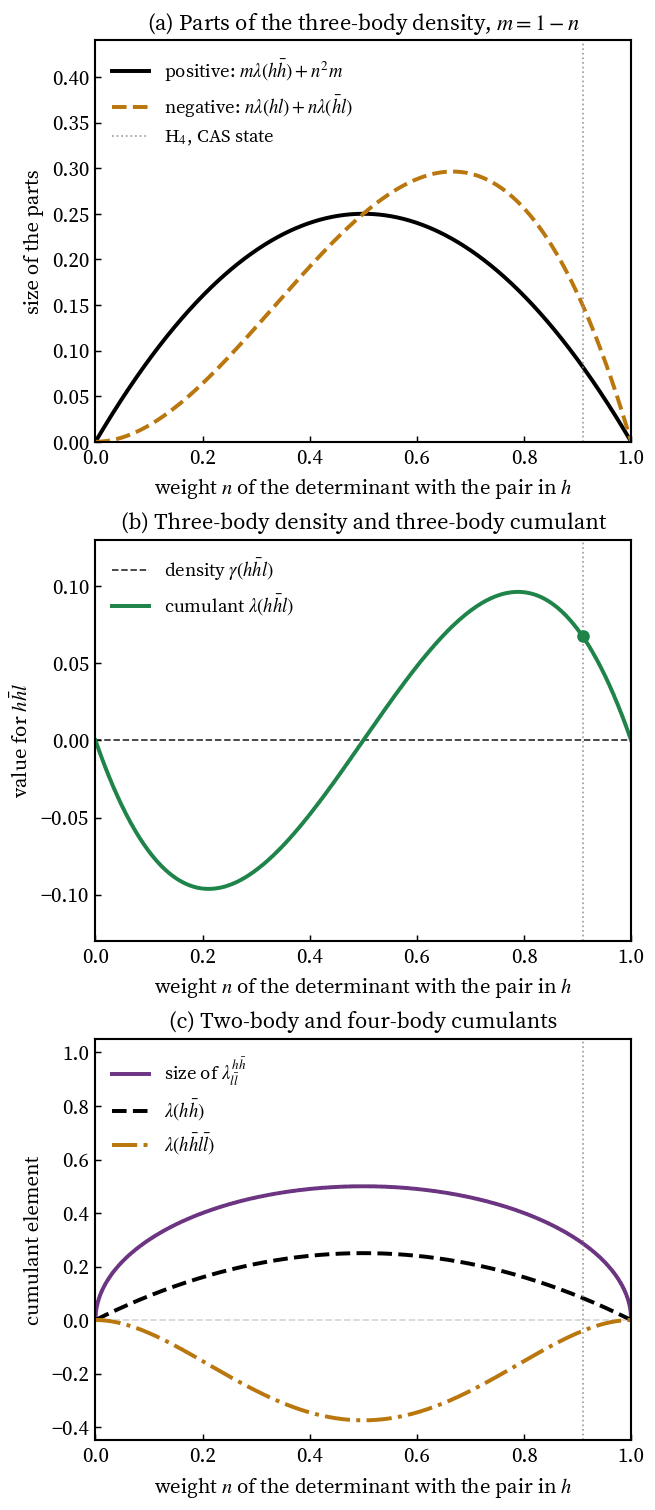

The black dashed line in (b) makes sense. Two active electrons can't fill three spin orbitals, so the density $\gamma(h\bar hl)$ is zero for every $n$. But the green cumulant, what is left after products of lower-rank pieces are taken out, vanishes inside the range only where the two curves in (a) cross. Why there?

The state has just two determinants: the pair sits in $h\bar h$ (weight $n$) or in $l\bar l$ (weight $m=1-n$). The bar marks opposite spin. Perhaps the green curve is simply the skewness of a two-sided coin.

Test: average the product of the three occupations' deviations from their means.

- Pair in $h$: deviations $m,\,m,\,-m$, product $-m^3$.
- Pair in $l$: deviations $-n,\,-n,\,n$, product $+n^3$.

$$\lambda(h\bar hl)=mn^3-nm^3=nm(n-m)$$

For the dotted line, a minimal-basis CAS calculation on stretched linear H$_4$, I take $n\approx0.91$: $0.068-0.001=0.067$. The green dot agrees. The rare determinant supplies nearly all of it, because its deviations are so large. At equal weights the two contributions cancel: a fair coin has no skewness. So the zero is a balance, and the electrons are still correlated there; in (c) the two-body curves are at their highest.

Does the coin also give the four-body cumulant? At $n=\tfrac12$ the deviations give $\tfrac1{16}-3\cdot\tfrac1{16}=-0.125$. The dash-dotted curve in (c) goes much deeper.

What's missing is that a coin is heads *or* tails, while this state is a superposition. The purple element $\lambda^{h\bar h}_{l\bar l}$ connects the two determinants, and its square must be subtracted too. Reading the purple height at $n=\tfrac12$, squaring it and taking it from $-0.125$ lands on the dash-dotted minimum.

And the three-body element escapes this term because moving the pair involves all four spin orbitals, and $h\bar hl$ has no $\bar l$. Its zero needs only the weights.